Question: At what field does an oxide-nitride-oxide tunnel stack reduce to its first oxide for hole erase?

I am modelling uniform hole injection through a charge-free stack Si/O1/N1/O2, where N1 is an oxynitride. All parameters are assumed:

Thicknesses: t₁ = 2 nm, t_N = 1.8 nm, t₂ = 2.5 nm
Relative permittivities: ε_ox = 3.9, ε_N = 5.5
Conduction-band offsets from silicon: Δ_ox = 3.1 eV, Δ_N = 2.5 eV
Valence-band offsets from silicon: φ_ox = 4.5 eV, φ_N = 3.0 eV

Above what oxide field does O1 alone limit the tunnelling?

Answer

Let x run from the silicon surface towards the gate, E > 0 be the oxide field along x, and q the elementary charge. Holes start at the silicon valence edge at x = 0. Take abrupt interfaces and no image force. "O1 alone" means that neither N1 nor O2 contains a classically forbidden region.

A wrong attempt

(1) The displacement is continuous, so the field in N1 is rE, with r = ε_ox/ε_N.

(2) A hole gains qEt₁ on reaching N1 and qEL on reaching O2, where L = t₁ + r·t_N = 3.28 nm.

(3) These gains must match the barriers Δ_N and Δ_ox.

(4) Hence E_wrong = max[Δ_N/(qt₁), Δ_ox/(qL)] = max[12.5, 9.46] MV/cm = 12.5 MV/cm. This is wrong.

The symptom

Line (4) contains no valence-band property: deepening the oxynitride's valence edge would obstruct the holes without changing the prediction. Indeed, at E_wrong the barriers remaining at the entrances of N1 and O2 are

U_N = φ_N − qE_wrong·t₁ = 0.500 eV,
U₂ = φ_ox − qE_wrong·L = 0.405 eV.

Both are positive, so neither barrier has gone.

The faulty line

Line (3) uses electron offsets. A hole is a missing valence electron, so its barriers are φ_N and φ_ox. Lines (1) and (2) stand.

The mended derivation

Count hole energy positive downwards on the electron band diagram, with zero at the injected hole. The local valence edge is then

O1: U = φ_ox − qEx
N1: U = φ_N − qE[t₁ + r(x − t₁)]
O2: U = φ_ox − qE[L + x − t₁ − t_N]

and U > 0 is forbidden. Within each layer U falls with x, so a layer is clear when U ≤ 0 at its entrance. Requiring this of both N1 and O2 gives E ≥ E_on, with

E_on = max[φ_N/(qt₁), φ_ox/(qL)].

For your model, E_on = max[15, 13.7] MV/cm = 15 MV/cm, set by the oxynitride.

The requirement U ≤ 0 at both entrances can be read from the valence edge U(x), plotted across your stack at E_on = 15 MV/cm and at E_wrong = 12.5 MV/cm. At E_on the edge just touches zero at the entrance of N1 and lies below zero throughout O2, so only O1 is forbidden. At E_wrong a small triangle still rises above zero at the entrance of each of N1 and O2.

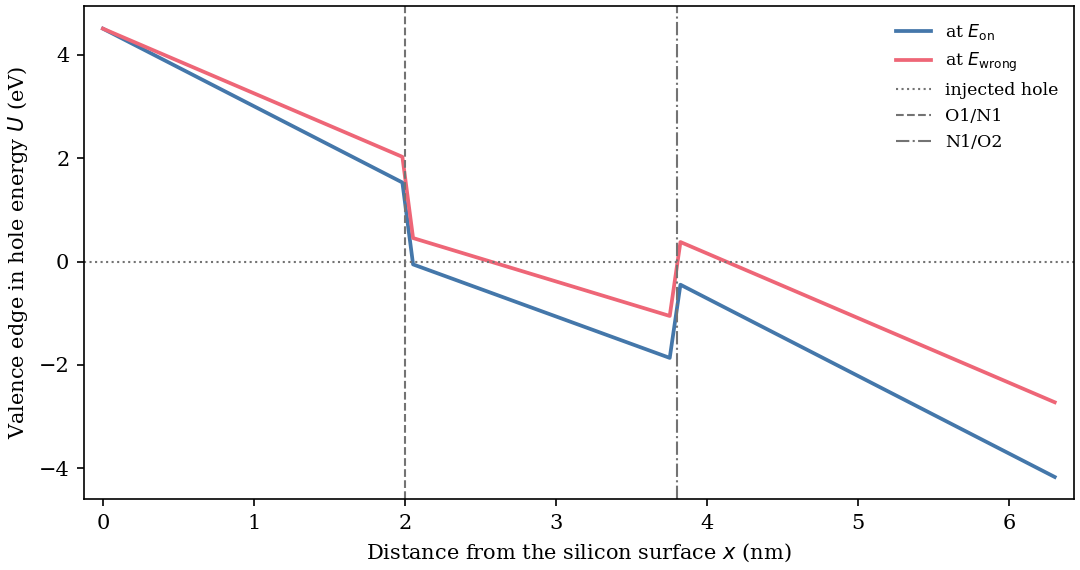

The size of the error

The N1 term governs both calculations, so E_wrong/E_on = Δ_N/φ_N, and the attempt is 16.7 % too low. The onset voltage across the three layers, E(L + t₂), comes out as 7.22 V instead of 8.66 V.

At E_wrong the leftover barriers are triangles of widths U_N/(qrE_wrong) = 0.564 nm and U₂/(qE_wrong) = 0.324 nm, each ending inside its layer. Take the WKB transmission exp[−(2/ħ)∫√(2mU) dx], integrated over the forbidden regions, without interface reflections and with an assumed hole mass m of 0.5 electron masses throughout. The triangles add to the integral term

S = [4√(2m)/(3ħqE_wrong)]·[U_N^(3/2)/r + U₂^(3/2)] = 2.92.

Treating O1 as the sole barrier at E_wrong therefore overestimates the model's hole transmission at that field by a factor exp(S) = 19.